# Hopping from the band-edge steps

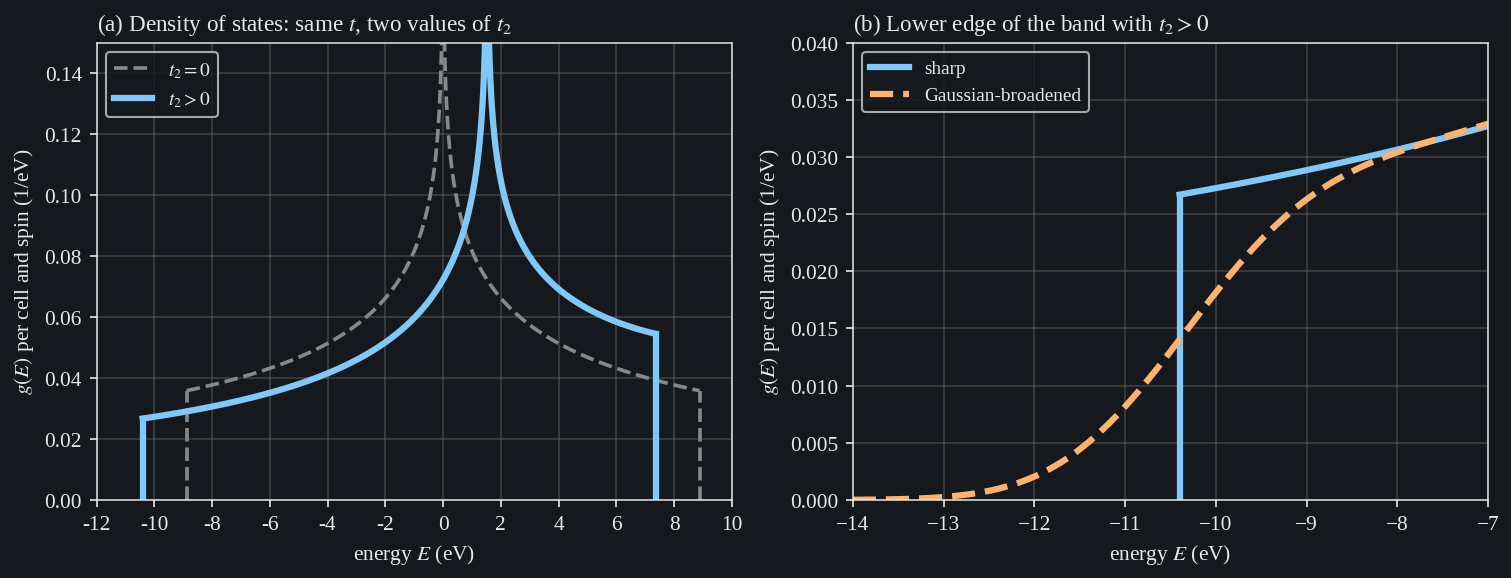

Square-lattice tight-binding band, nearest hopping $t$, second-neighbour hopping $t_2$. In (a) the two blue steps have very different heights; the grey ones match. Is this just band-edge curvature?

Near an edge, $E \approx E_{\rm edge} \pm Aq^2$, with $q$ the wavevector times the lattice constant. In two dimensions this gives a step $g = 1/(4\pi A)$, so the lower step belongs to the lighter carriers.

My readings, in 1/eV:

- bottom: $g \approx 0.027$, so $A \approx 2.95$ eV
- top: $g \approx 0.055$, so $A \approx 1.45$ eV

Expanding the band gives $A = t + 2t_2$ at the bottom and $t - 2t_2$ at the top. Half the sum is $t \approx 2.20$ eV; a quarter of the difference is $t_2 \approx 0.38$ eV.

Now a test: can the step heights predict an energy I haven't used? The saddle point lies at $4t_2$, which is simply the difference of the two $A$ values: 1.50 eV. Blue spike in (a): yes, it stands there. The grey edges, at $\pm 4t$, check the other hopping.

Note for later: use only the sharp curve. Where the orange curve in (b) crosses the vertical blue line, its height would give nearly twice the true $A$, hence about half the mass.

Run time: a run of the calculation behind this took 0.2 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
